# Capture by many small absorbing discs on a sphere

## 1. Problem and results

A sphere of radius $R$ carries $N$ non-overlapping discs of radius $a$. Their number per unit area and their area fraction are

$$n=\frac{N}{4\pi R^2},\qquad \sigma=\pi a^2n=\frac{Na^2}{4R^2}.$$

Premises:

- **P1.** A dilute species diffuses with constant coefficient $D$ through a gas at rest and at uniform temperature. The state is steady and nothing reacts in the gas, so the concentration obeys $\nabla^2c=0$.
- **P2.** The discs fix the concentration on their faces. The rest of the surface reflects.
- **P3.** The discs are small, many and sparse: $a\ll R$, $N\gg1$, $\sigma\ll1$. They are spread with uniform mean density.

Two problems share these premises.

**Capture.** The discs absorb: $c=0$ on them, and $c\to c_\infty$ far away. Put $\Delta c=c_\infty$ and $u=1-c/c_\infty$.

**Evaporation.** The sphere is an impermeable, water-filled shell in still air, and the discs are holes. The water stands flush with the outer face and holds the vapour there at the saturation concentration $c_{\rm sat}$. Far away the concentration is $c_\infty<c_{\rm sat}$. Put $\Delta c=c_{\rm sat}-c_\infty$ and $u=(c-c_\infty)/\Delta c$.

Let $\partial_\perp$ be the normal derivative directed into the gas. Both problems become

$$\nabla^2u=0,\qquad u=1\ \text{on the discs},\qquad \partial_\perp u=0\ \text{between them},\qquad u\to0\ \text{at infinity}.\tag{1}$$

The rate of capture or evaporation is $k\,\Delta c$, with the rate coefficient

$$k=-D\oint\partial_\perp u\,dA,$$

a volume per unit time. Convention: "flux" means the flux of $u$, counted positive outward, so the discs emit in both problems. A sphere with its whole surface at $u=1$ has $u=R/r$, where $r$ is the distance from the centre. Its coefficient is the Smoluchowski value $k_S=4\pi DR$.

Three results are to be derived. One disc on a reflecting plane has

$$k_1=4Da.\tag{2}$$

For $N$ discs on the sphere, the Berg–Purcell formula is

$$k_{BP}=4\pi DR\,\frac{Na}{Na+\pi R}.\tag{3}$$

With Zwanzig's correction it becomes

$$k_Z=4\pi DR\,\frac{Na}{Na+\pi R(1-\sigma)}.\tag{4}$$

Equations (3) and (4) each need a closure, that is, a further premise about the surroundings of a disc. Each closure is stated where it enters.

## 2. Route A: separation of variables and an effective surface

### A1. One disc

Since $a\ll R$, take the surface near a disc as the plane $z=0$, with gas in $z>0$. Let $\rho$ be the distance from the axis of the disc. Introduce oblate spheroidal coordinates:

$$\rho=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta,\qquad \xi\ge0,\quad 0\le\eta\le1.$$

The disc is the surface $\xi=0$ and the reflecting plane is $\eta=0$. Each boundary condition now lies on its own coordinate surface. With axial symmetry, Laplace's equation reads

$$\frac{\partial}{\partial\xi}\left[(1+\xi^2)\frac{\partial u}{\partial\xi}\right]+\frac{\partial}{\partial\eta}\left[(1-\eta^2)\frac{\partial u}{\partial\eta}\right]=0.$$

A function independent of $\eta$ meets the reflecting condition. For such a function $(1+\xi^2)\,du/d\xi$ is constant. The conditions $u=1$ at $\xi=0$ and $u\to0$ as $\xi\to\infty$ give

$$u_1=1-\frac{2}{\pi}\arctan\xi.\tag{5}$$

By the uniqueness theorem for bounded, decaying solutions of the mixed problem, this is the field of the disc.

Far away $\xi\simeq s/a$, with $s$ the distance from the centre of the disc, so $u_1\simeq2a/(\pi s)$. The plane passes no flux, so all that leaves the disc crosses a large hemisphere:

$$k_1=2\pi s^2\,D\,\frac{2a}{\pi s^2}=4Da.$$

This is (2). By linearity, a disc held at $\delta u$ above its distant surroundings emits $4Da\,\delta u$.

### A2. The effective surface

Return to the sphere and average Laplace's equation over directions. The averaged field is harmonic, spherically symmetric and decaying, so it equals $u_sR/r$, where $u_s$ is the mean of $u$ over the surface. The mean flux density $j$ and the total flux are

$$j=\frac{Du_s}{R},\qquad k=4\pi R^2j=4\pi DR\,u_s.\tag{6}$$

Define a surface reactivity $\kappa$, a velocity, by

$$j=\kappa\,(1-u_s).\tag{7}$$

A uniform surface with the radiation condition $-D\,\partial_\perp u=\kappa(1-u)$ produces this same averaged field. Call it the effective surface.

From (6), $u_s=k/(4\pi DR)$. From (7), $1-u_s=k/(4\pi R^2\kappa)$. Add the two and divide by $k$:

$$\frac1k=\frac{1}{4\pi DR}+\frac{1}{4\pi R^2\kappa}.\tag{8}$$

The resistance of the gas and that of the surface are in series. It remains to find $\kappa$.

### A3. Dilute closure

Premise: each disc behaves as an isolated disc whose distant surroundings are at the level $u_s$. By A1 it emits $4Da(1-u_s)$. With $n$ discs per unit area, $j=4Dan(1-u_s)$, and (7) gives

$$\kappa_0=4Dan=\frac{4D\sigma}{\pi a},\qquad 4\pi R^2\kappa_0=4DNa.$$

Insert this in (8):

$$\frac1k=\frac{1}{4\pi DR}+\frac{1}{4DNa}=\frac{Na+\pi R}{4\pi DR\,Na}.$$

This is (3).

### A4. Self-consistent closure

Cut a circular test patch of radius $a$ out of the effective surface and put real surface in its place. Premises:

- The patch is a disc with probability $\sigma$ and is reflecting with probability $1-\sigma$.
- Outside the patch the flux density stays at $j$.
- The replacement leaves the total flux unchanged on average.

The change $\delta u$ of the field is then harmonic, decays with distance, and has zero normal derivative outside the patch. There are two cases.

*The patch is a disc.* Its level rises from $u_s$ to $1$. Hence $\delta u=(1-u_s)u_1$, and the total flux changes by $4Da(1-u_s)$.

*The patch reflects.* It no longer emits its former share, and the total flux changes by $-\pi a^2j$.

Set the mean change to zero:

$$\sigma\,4Da\,(1-u_s)-(1-\sigma)\,\pi a^2j=0.\tag{9}$$

With (7),

$$\kappa=\frac{4D\sigma}{\pi a(1-\sigma)}=\frac{\kappa_0}{1-\sigma}.\tag{10}$$

Equation (8) becomes

$$\frac1k=\frac{1}{4\pi DR}+\frac{1-\sigma}{4DNa},$$

which is (4).

## 3. Route B: Green function and superposition of sources

The unknown is now the flux density on the surface. The field is built from point sources, and no result of Route A is used.

### B1. One disc

A point source of unit flux on a reflecting plane feeds a half-space. At distance $d$ its field is

$$G_0(d)=\frac{1}{2\pi Dd}.$$

Any distribution of such sources over the disc gives a harmonic, decaying field that meets the reflecting condition outside the disc. The task is to find a distribution whose field is constant on the disc. Try

$$w(\rho)=\frac{1}{2\pi a\sqrt{a^2-\rho^2}},\qquad \int_0^a w\,2\pi\rho\,d\rho=1.$$

Evaluate its field $\phi$ at a point P of the plane. Use lines through P, labelled by an angle $\theta$ between $0$ and $\pi$, with a signed distance $s$ from P along each line. The area element $|s|\,ds\,d\theta$ cancels the factor $1/|s|$ in $G_0$:

$$\phi=\frac{1}{4\pi^2Da}\int d\theta\int\frac{ds}{\sqrt{a^2-\rho^2}}.$$

Along a line, $a^2-\rho^2$ is a quadratic in $s$ with leading coefficient $-1$. It vanishes at the two points $s_-$ and $s_+$ where the line crosses the rim. Each chord therefore contributes

$$\int_{s_-}^{s_+}\frac{ds}{\sqrt{(s_+-s)(s-s_-)}}=\pi,$$

whatever its length.

If P lies on the disc, every line cuts a chord, and the angles span $\pi$. If P lies outside, at distance $\rho$ from the centre, the lines that meet the disc span $2\arcsin(a/\rho)$. Thus

$$\phi(\rho)=\frac{1}{4Da}\quad(\rho\le a),\qquad \phi(\rho)=\frac{\arcsin(a/\rho)}{2\pi Da}\quad(\rho\ge a).\tag{11}$$

The field is constant on the disc, as required. Unit flux raises the disc to $1/(4Da)$, so the level $u=1$ takes the flux $4Da$. This is (2).

### B2. A point source on a reflecting sphere

Put a unit source on the sphere and measure the polar angle $\gamma$ from it. With $\mu=\cos\gamma$, its flux density has the Legendre expansion

$$\frac{1}{4\pi R^2}\sum_{l=0}^\infty(2l+1)P_l(\mu).$$

The decaying harmonic $(R/r)^{l+1}P_l$ has the surface flux density $D(l+1)P_l/R$. Matching term by term, with $t=R/r$, gives

$$G=\frac{1}{4\pi DR}\sum_{l=0}^\infty\frac{2l+1}{l+1}\,t^{l+1}P_l(\mu).\tag{12}$$

Write $(2l+1)/(l+1)=2-1/(l+1)$ and use the generating function $\sum_l t^lP_l=(1-2\mu t+t^2)^{-1/2}$:

$$4\pi DR\,G=\frac{2t}{\sqrt{1-2\mu t+t^2}}-\int_0^t\frac{dt'}{\sqrt{1-2\mu t'+t'^2}}.$$

Let $t\to1$, and let $d=2R\sin(\gamma/2)$ be the straight distance from the source. The first root becomes $d/R$ and the integral becomes $\ln(1+2R/d)$. On the surface, therefore,

$$G(d)=\frac{1}{2\pi Dd}\left[1-\frac{d}{2R}\ln\left(1+\frac{2R}{d}\right)\right].\tag{13}$$

Three properties follow.

- $G$ is symmetric in source point and field point.
- $G/G_0\to1$ as $d/R\to0$, so (11) applies near a small disc.
- The terms with $l\ge1$ in (12) integrate to zero over the sphere, which leaves

$$\oint G\,dA=\frac{4\pi R^2}{4\pi DR}=\frac RD.\tag{14}$$

### B3. The sum over discs

Let $f$ be the flux density on the sphere; it vanishes between the discs. Problem (1) becomes the integral equation

$$\oint G(\mathbf x,\mathbf y)\,f(\mathbf y)\,dA_y=1\qquad\text{for }\mathbf x\text{ on any disc}.$$

Choose disc $i$, which emits $q_i$. Multiply the equation by $w$ centred on that disc and integrate over $\mathbf x$. By the symmetry of $G$,

$$\oint\phi_i\,f\,dA=1,$$

where $\phi_i$ is the field that this $w$ produces on the sphere. On disc $i$ it has the constant value $1/(4Da)$. The disc's own contribution is therefore $q_i/(4Da)$, whatever shape $f$ has there.

Average over the $N$ discs, turning the sphere so that each in turn lies at the pole. The mean of $q_i$ is $q=k/N$, and

$$1=\frac{q}{4Da}+\oint\phi\,\bar f\,dA.\tag{15}$$

Here $\phi$ belongs to the disc at the pole, and $\bar f$ is the mean flux density of the other discs as seen from it. Since $w$ has unit weight, (14) gives $\oint\phi\,dA=R/D$.

### B4. Uniform closure

Premise: $\bar f$ equals the overall mean $j=k/(4\pi R^2)$ on the whole sphere. The integral in (15) is then $jR/D=k/(4\pi DR)$, so

$$1=\frac{k}{4DNa}+\frac{k}{4\pi DR}.$$

Solving for $k$ gives (3).

### B5. Closure with the disc excluded

The discs do not overlap, so the others emit nothing on the face of the chosen one. Premise: $\bar f=0$ on that face and $\bar f=j$ everywhere else.

The face has area $\pi a^2$, and on it $\phi=1/(4Da)$. Since $j=nq$, the integral in (15) loses

$$\frac{\pi a^2j}{4Da}=\frac{\sigma q}{4Da}.$$

Hence

$$1=\frac{k\,(1-\sigma)}{4DNa}+\frac{k}{4\pi DR},\tag{16}$$

and solving for $k$ gives (4).

## 4. Consequences

**Limits.** For $Na\ll\pi R$, (3) reduces to $4DNa$: the discs act independently, and the rate is proportional to their total perimeter. For $Na\gg\pi R$ it tends to its upper limit $k_S$. In between, each disc emits the fraction $1-u_s=\pi R/(Na+\pi R)$ of its isolated flux.

**Half-maximum.** Equation (3) gives $k_S/2$ at $Na=\pi R$, that is, at

$$N_{1/2}=\frac{\pi R}{a},\qquad \sigma_{1/2}=\frac{\pi a}{4R}.$$

In terms of the area fraction,

$$\frac{k_{BP}}{k_S}=\frac{\sigma}{\sigma+\sigma_{1/2}}.$$

At fixed $\sigma$, dividing the open area into smaller discs lowers $\sigma_{1/2}$ and drives $k$ towards $k_S$.

**Size of Zwanzig's correction.** In (4) the half-maximum lies at $Na=\pi R(1-\sigma)$, or $\sigma=\pi a/(4R+\pi a)$. Dividing (3) by (4) gives

$$1-\frac{k_{BP}}{k_Z}=\frac{\sigma\,\sigma_{1/2}}{\sigma+\sigma_{1/2}}.$$

The relative difference is thus smaller than both $\sigma$ and $\sigma_{1/2}$.

**A perforated shell.** Take a shell of radius 5 mm with holes of radius 0.01 mm. For the vapour, assume a diffusion coefficient of 2.5 × 10⁻⁵ m²/s and a mass concentration difference of 0.01 kg/m³. The rates below are those of this model.

The bare water sphere loses $k_S\Delta c$ = 1.57 × 10⁻⁸ kg/s, and one isolated hole passes $4Da\,\Delta c$ = 1.00 × 10⁻¹¹ kg/s. Half the bare rate is reached with about 1600 holes, which open 0.157 % of the surface.

| $N$ | $\sigma$ (%) | $k_{BP}/k_S$ | $k_Z/k_S$ | $k_{BP}\Delta c$ (kg/s) |
|---|---|---|---|---|
| 100 | 0.0100 | 0.0599 | 0.0599 | 9.40 × 10⁻¹⁰ |
| 1000 | 0.100 | 0.3890 | 0.3892 | 6.11 × 10⁻⁹ |
| 10000 | 1 | 0.8642 | 0.8654 | 1.36 × 10⁻⁸ |
| 40000 | 4 | 0.9622 | 0.9637 | 1.51 × 10⁻⁸ |

With 10000 holes the shell loses 86.4 % of the bare rate, and each hole passes 13.6 % of its isolated flux.

The rate bends from growth in proportion to $N$ to saturation around $N_{1/2}$, where the limits $4DNa$ and $k_S$ meet and (3) gives half of either. The plot shows this on logarithmic axes, as $k/k_S$ against the number of holes for $R$ = 5 mm and $a$ = 0.01 mm. The curves of (3) and (4) cannot be told apart, since they differ by less than $\sigma_{1/2}$ = 0.157 % throughout.

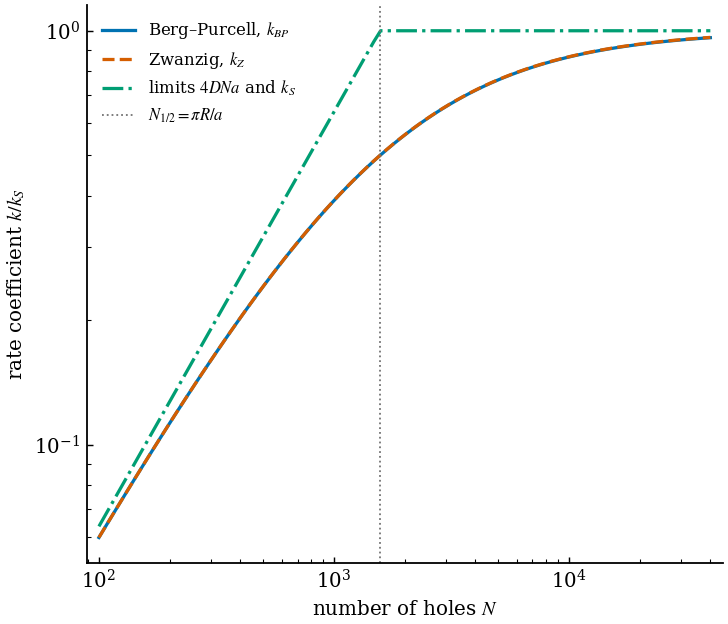

## 5. What each route assumes

### Both routes

Both use P1–P3 and treat the surface near a disc as flat. Equation (13) bounds the effect of curvature on the kernel within one disc. There $d\le2a$, and $x\ln(1+1/x)$ increases with $x$, so

$$0<1-\frac{G}{G_0}\le\frac aR\ln\left(1+\frac Ra\right).$$

The bound vanishes as $a/R\to0$. For the model shell it is 0.0124, larger than $\sigma_{1/2}$ = 0.00157. At half-maximum the flat-disc step therefore does not guarantee the accuracy needed to resolve the factor $1-\sigma$.

### Route A

The series law (8) follows from the definition of $\kappa$, so the approximations lie in the value given to $\kappa$.

The dilute closure identifies the background of every disc with the surface mean $u_s$. The positions of its neighbours do not enter.

The self-consistent closure allows two kinds of patch, with no partly covered one, and freezes the flux density outside the patch. The balance (9), which gives the factor $1-\sigma$ in (4), is derived from these premises.

### Route B

Equation (15) needs no effective surface and does not require the discs to emit equally. The approximations lie in the form given to $\bar f$.

The other discs emit $k-q$ in total, whereas the uniform closure assigns them $k$. This adds $q/(4\pi DR)$ to the right side of (15), which is the fraction $a/(\pi R)$ of its first term.

Both closures also make $\bar f$ uniform right up to the rim of the chosen disc. To test this premise, let $\bar f$ vanish out to a radius $b=\beta a$, with $a\le b\ll R$, and equal $j$ beyond. By (11) the integral in (15) then loses

$$j\int_0^b\phi\,2\pi\rho\,d\rho=\frac{\sigma q}{4Da}\,h(\beta),$$

where

$$h(\beta)=1+\frac4\pi\int_1^\beta x\arcsin\frac1x\,dx=\frac2\pi\left[\beta^2\arcsin\frac1\beta+\sqrt{\beta^2-1}\right].$$

The factor $1-\sigma$ in (4) is replaced by $1-\sigma h(\beta)$. Two cases:

- For $\beta=1$, $h=1$, which is Zwanzig's form.
- If the empty zone is one disc's share of the surface, $\pi b^2n=1$, then $\beta=\sigma^{-1/2}$. Since $h\simeq4\beta/\pi$ for large $\beta$, the factor is $1-(4/\pi)\sqrt\sigma$ to leading order.

For the shell with 10000 holes these two cases give $k/k_S$ = 0.8654 and 0.8794, against 0.8642 from (3). Here the choice of empty zone changes $k$ by more than Zwanzig's correction does.

### Why the routes agree

In Route A a test patch that is a disc emits its former share plus the change:

$$q=\pi a^2j+4Da(1-u_s).$$

By (9) this equals $\pi a^2j/\sigma=k/N$. Inserting $\pi a^2j=\sigma q$ and $u_s=k/(4\pi DR)$ turns it into (16). The two methods thus reach (4) from the same physical premise, a uniform flux density outside the chosen disc, and their agreement does not test that premise.

Since $h$ increases with $\beta$, the product $\sigma h(\beta)$ tends to zero with $\sigma$ for every $\beta$ between $1$ and $\sigma^{-1/2}$. Equation (3) is the common dilute limit of all these closures, and (4) is the member with $\beta=1$.